Dear colleague,

The area under your spectrum is independent of the spin couplings when the pulse is hard and the temperature high. I derive this first, then follow a $^{14}$N spectrum through the limits of field, damping, temperature and pulse strength.

\paragraph{The resolvent.}
Take like spins with total spin $\mathbf F$ and $F_\pm=F_x\pm iF_y$ in a space of dimension $n$. The Hamiltonian is $\hbar H$, with $H|r\rangle=\omega_r|r\rangle$. Assume that the deviation $\rho$ of the density matrix from equilibrium obeys $\dot\rho=-i[H,\rho]-R\rho$, where $R$ is constant, Hermitian and positive definite under the product $\langle\!\langle X|Y\rangle\!\rangle=\mathrm{Tr}(X^\dagger Y)$. Stacking columns turns $X\rho Y$ into $(Y^T\otimes X)|\rho\rangle\!\rangle$, so the commutator becomes the $n^2\times n^2$ Liouvillian
\begin{equation}
L=1\otimes H-H^T\otimes 1 .
\end{equation}
Since $[H,|r\rangle\langle s|]=(\omega_r-\omega_s)|r\rangle\langle s|$, its eigenoperators are $|r\rangle\langle s|$ and its eigenvalues $\omega_r-\omega_s$. Define the signal as $g(t)=\langle\!\langle F_+|e^{-(iL+R)t}|\rho_0\rangle\!\rangle$, with $\rho_0$ the deviation just after the pulse. The spectrum is
\begin{equation}
S(\omega)=\mathrm{Re}\int_0^\infty e^{i\omega t}g(t)\,dt
=\mathrm{Re}\,\langle\!\langle F_+|[i(L-\omega)+R]^{-1}|\rho_0\rangle\!\rangle .
\label{eq:resolvent}
\end{equation}
Setting $g(-t)=g(t)^*$ makes $2S$ a full Fourier transform. Inversion at $t=0$ gives the signed area
\begin{equation}
A=\int_{-\infty}^{\infty}S\,d\omega=\pi\,\mathrm{Re}\,\langle\!\langle F_+|\rho_0\rangle\!\rangle .
\end{equation}

Let $H=\omega_0F_z+H_c$, where $H_c$ contains scalar and second-rank spin couplings. I point $z$ against the field $B$, so that $\omega_0=\gamma B>0$ for a positive gyromagnetic ratio $\gamma$. A hard pulse is the instantaneous rotation $U=e^{i\pi F_y/2}$, which takes $F_z$ to $-F_x$. To first order in $b=\hbar/k_BT$ we have $\rho_0=-(b/n)(UHU^\dagger-H)$. Rotations preserve rank, and different ranks are orthogonal under the trace, so $H_c$ drops out:
\begin{equation}
A=\frac{\pi b\omega_0}{2n}\,\mathrm{Tr}(F_+F_-).
\label{eq:sum}
\end{equation}

\paragraph{The nitrogen site.}
Consider one $^{14}$N nucleus, $\mathbf F=\mathbf I$ with spin 1, in a model nitride crystal. With the field along the principal axis $z$ of the electric field gradient,
\begin{equation}
H=\omega_0I_z+\omega_Q\left(I_z^2-\frac23\right)+\delta\,(I_x^2-I_y^2).
\end{equation}
Here $\omega_Q=3\pi C_Q/2$ and $\delta=\eta\omega_Q/3$, for a quadrupole coupling constant $C_Q>0$ and asymmetry $0\le\eta\le1$. I assume a single damping rate, $R=\Gamma\,1$.

The state $|0\rangle$ has the level $-2\omega_Q/3$. The states $|\pm1\rangle$ mix through the angle $\theta/2$ and give the levels $\omega_Q/3\pm\Omega$, where
\begin{equation}
\Omega=\sqrt{\omega_0^2+\delta^2},\qquad \cos\theta=\frac{\omega_0}{\Omega},\qquad \sin\theta=\frac{\delta}{\Omega}.
\end{equation}
The nine eigenvalues of $L$ are therefore $0$ (three times), $\pm2\Omega$, $\pm(\omega_Q+\Omega)$ and $\pm(\omega_Q-\Omega)$.

At any temperature the equilibrium state is $-PI_z/2$ plus a combination of $I_x^2$, $I_y^2$ and $I_z^2$, with polarisation $P=-\langle I_z\rangle$. The hard pulse permutes these squares. They connect states whose $m$ differ by an even number, a property the evolution preserves, so they give no signal. We may thus put $\rho_0=PI_x/2$ in Eq.~(\ref{eq:resolvent}). Each eigenoperator contributes a Lorentzian of weight $\frac12\langle r|I_+|s\rangle^*\langle r|I_x|s\rangle$, and $I_+=\sqrt2\,(|1\rangle\langle0|+|0\rangle\langle-1|)$ leaves four:
\begin{equation}
S=P\sum_{\sigma,\tau=\pm1}\frac{w_{\sigma\tau}\,\Gamma}{\Gamma^2+(\omega-\sigma\omega_Q-\tau\Omega)^2},\qquad
w_{\sigma\tau}=\frac{1+\tau\cos\theta+\sigma\tau\sin\theta}{4}.
\label{eq:lines}
\end{equation}
The weights sum to one, so $A=\pi P$.

\paragraph{Dimensions.}
$S$ is a time. Hence $\omega_QS$ is a function of $\omega/\omega_Q$ and four ratios: $\omega_0/\delta$, $\omega_0/\omega_Q$, $\Gamma/\omega_Q$ and $b\omega_Q$. Multiplying every frequency, the damping rate and the temperature by $\lambda$ divides $S$ by $\lambda$ and preserves $A$. A pulse of finite strength $\omega_1$ adds a fifth ratio, $\xi=\omega_Q/\omega_1$.

\paragraph{Field.}
The weights depend on $\omega_0/\delta$ and not on $\omega_Q$ separately. For $\omega_0\ll\delta$, expanding the square root gives
\begin{equation}
\Omega=\delta+\frac{\omega_0^2}{2\delta}+\dots,\qquad
w_{\sigma\tau}=\frac{1+\sigma\tau}{4}+\frac{\tau\omega_0}{4\delta}+\dots
\end{equation}
The lines near $\pm(\omega_Q+\delta)$ then share the weight, and they move quadratically with the field. For $\omega_0\gg\delta$,
\begin{equation}
\Omega=\omega_0+\frac{\delta^2}{2\omega_0}+\dots,\qquad
w_{\sigma\tau}=\frac{1+\tau}{4}+\frac{\sigma\tau\delta}{4\omega_0}+\dots
\end{equation}
You then have a doublet at $\Omega\pm\omega_Q$, whose weights differ by $\delta/2\omega_0$ to leading order. The crossover is $\omega_0=\delta$. There the line at $\omega_Q-\Omega$ reaches its most negative weight, $(1-\sqrt2)/4$.

The second field scale is $\omega_0=\sqrt{\omega_Q^2-\delta^2}$, where $\Omega=\omega_Q$. The two lowest levels cross, two lines meet at zero frequency, and the kernel of $L$ grows from three to five dimensions.

\paragraph{Damping.}
Put $\delta=0$, so that Eq.~(\ref{eq:lines}) reduces to two equal lines at $\omega_0\pm\omega_Q$. For $\Gamma\ll\omega_Q$ the tail of one raises the other:
\begin{equation}
S(\omega_0+\omega_Q)=\frac{P}{2\Gamma}\left(1+\frac{\Gamma^2}{4\omega_Q^2}+\dots\right).
\end{equation}
For $\Gamma\gg\omega_Q$ they merge into a line of height
\begin{equation}
S(\omega_0)=\frac{P\Gamma}{\Gamma^2+\omega_Q^2}=\frac{P}{\Gamma}\left(1-\frac{\omega_Q^2}{\Gamma^2}+\dots\right).
\end{equation}
The curvature at the centre is $2P\Gamma(3\omega_Q^2-\Gamma^2)/(\Gamma^2+\omega_Q^2)^3$, so the central dip becomes a maximum at $\Gamma=\sqrt3\,\omega_Q$. The area stays $\pi P$ throughout.

\paragraph{Temperature.}
The mixed states have $\langle I_z\rangle=\pm\cos\theta$, and their Boltzmann populations give
\begin{equation}
P=\cos\theta\,\frac{1-u}{1+u+v},\qquad u=e^{-2b\Omega},\qquad v=e^{b(\omega_Q-\Omega)}.
\end{equation}
For $b\Omega\ll1$ and $b\omega_Q\ll1$,
\begin{equation}
A=\frac{2\pi b\omega_0}{3}\left(1-\frac{b\omega_Q}{3}+O(b^2)\right).
\end{equation}
The leading term is Eq.~(\ref{eq:sum}) with $n=3$ and $\mathrm{Tr}(I_+I_-)=4$; the coupling enters at the next order.

The cold limit, $b\Omega\gg1$ and $b|\Omega-\omega_Q|\gg1$, depends on the side of the level crossing. For $\Omega<\omega_Q$ the ground state is $|0\rangle$, and $P=(\cos\theta/v)(1-u-1/v+\dots)$ vanishes exponentially. For $\Omega>\omega_Q$ the polarisation saturates as $P=\cos\theta\,(1-v+\dots)$. In that case the high-temperature law meets the saturation value at $T_*=2\hbar\Omega/3k_B$.

\paragraph{Pulse strength.}
Again put $\delta=0$. Apply a resonant rotating field for a time $t_p=\pi/2\omega_1$, with no damping during the pulse. In the rotating frame, chosen to coincide with the laboratory frame when the pulse ends,
\begin{equation}
H_p=\omega_Q\left(I_z^2-\frac23\right)-\omega_1I_y .
\end{equation}
The area is $\pi\,\mathrm{Tr}(I_x\rho_0)$. A rotation by $\pi$ about $y$ preserves $H_p$ and the squares in the initial state but reverses $I_x$, so the squares again contribute nothing.

Use the states $|x\rangle,|y\rangle,|z\rangle$ defined by $I_k|k\rangle=0$. The operator $I_z$ links $|y\rangle$ to $|x\rangle$, and $I_x$ links $|y\rangle$ to $|z\rangle$. Under $H_p$ the state $|y\rangle$ is stationary, while $|x\rangle$ passes into $|z\rangle$ with amplitude $(\omega_1/W)\sin Wt_p$, where $W^2=\omega_1^2+\omega_Q^2/4$. This amplitude gains the phase $\omega_Qt_p/2$ relative to $|y\rangle$. Taking the real part gives $A=\pi Pf$, with
\begin{equation}
f(\xi)=\frac{\sin\left(\frac{\pi}{2}\sqrt{1+\xi^2/4}\right)}{\sqrt{1+\xi^2/4}}\,\cos\frac{\pi\xi}{4}.
\end{equation}
For a strong pulse and a weak pulse respectively,
\begin{equation}
f=1-\frac{4+\pi^2}{32}\,\xi^2+O(\xi^4),\qquad
f=\frac{1}{\xi}\sin\frac{\pi\xi}{2}+\frac{\pi}{\xi^2}\cos^2\frac{\pi\xi}{4}+O(\xi^{-3}).
\end{equation}
The first zero of the area, at $\xi=2$, separates the two regimes.

The ratio $\xi$ runs in the figure from a strong pulse to a weak one, with $\delta=0$ and $t_p=\pi/2\omega_1$ throughout; the mark at $\xi=0.750$ is the pulse of the numerical example below. The relative area $f=A/\pi P$ falls from the hard-pulse value 1, changes sign at $\xi=2$, and then oscillates with decreasing amplitude. The leading weak-pulse term, $\xi^{-1}\sin(\pi\xi/2)$, overshoots for a strong pulse but follows these oscillations more closely as $\xi$ grows.

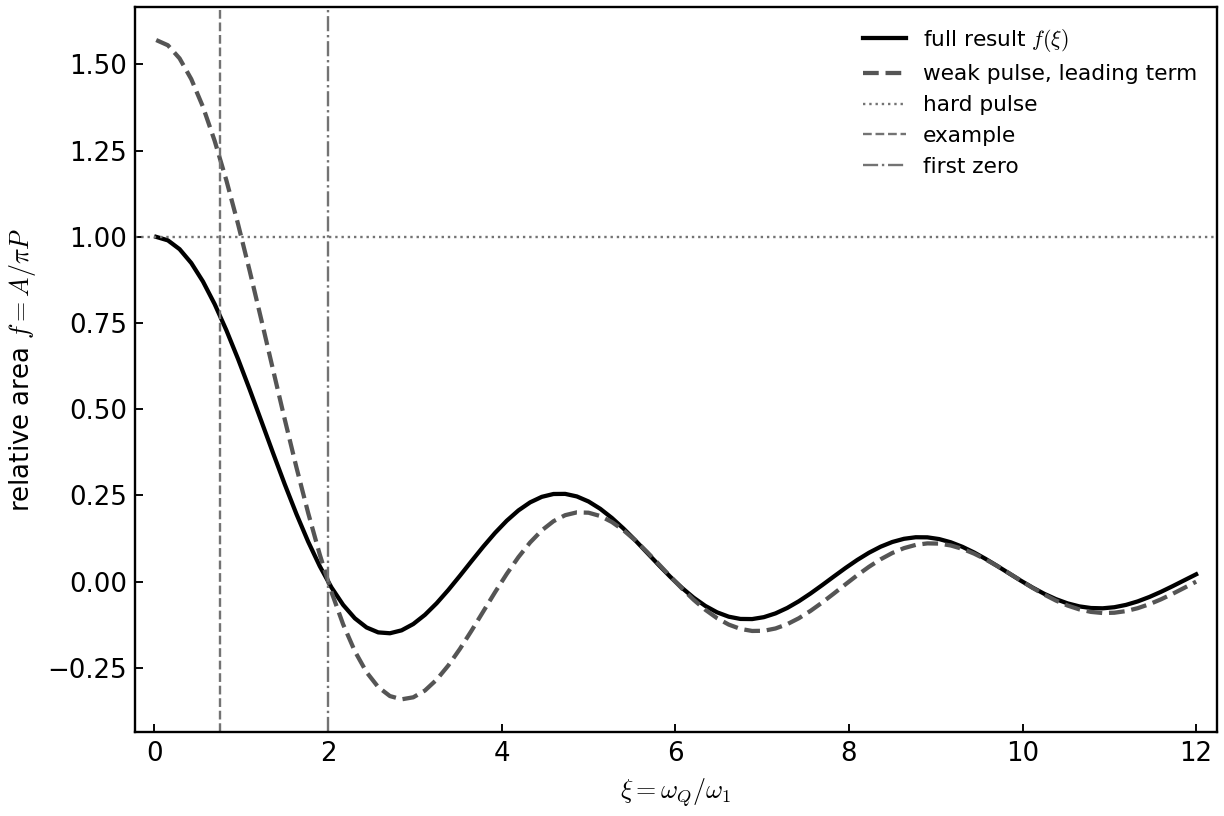

\paragraph{Numbers.}
For the model nitride I assume $C_Q=100$ kHz, $\eta=0.2$, $\gamma/2\pi=3$ MHz/T and $\Gamma/2\pi=1$ kHz; the results below belong to this model. Then $\omega_Q/2\pi=75$ kHz and $\delta/2\pi=5$ kHz. The weights cross over at $1.67$ mT, and the levels cross at $24.9$ mT.

At $B=10$ T you are above both scales. The doublet is centred at $\omega_0/2\pi=30$ MHz, shifted upward by $0.417$ Hz, and its weights differ by $8.33 \times 10^{-5}$. In the axial case, $\delta=0$, overlap raises each line by the fraction $4.44 \times 10^{-5}$, and the dip would close at $\Gamma/2\pi=130$ kHz.

At $T=300$ K, against $T_*=0.960$ mK, the polarisation is $P=3.20 \times 10^{-6}$, and the coupling lowers the area by the fraction $b\omega_Q/3=4.00 \times 10^{-9}$. A pulse with $\omega_1/2\pi=100$ kHz has $\xi=0.750$ and gives $f=0.774$ in the axial case; to reach $f=0.99$ you need $\omega_1/2\pi=493$ kHz. Under these conditions the finite pulse, far more than the temperature, makes your area depend on the coupling.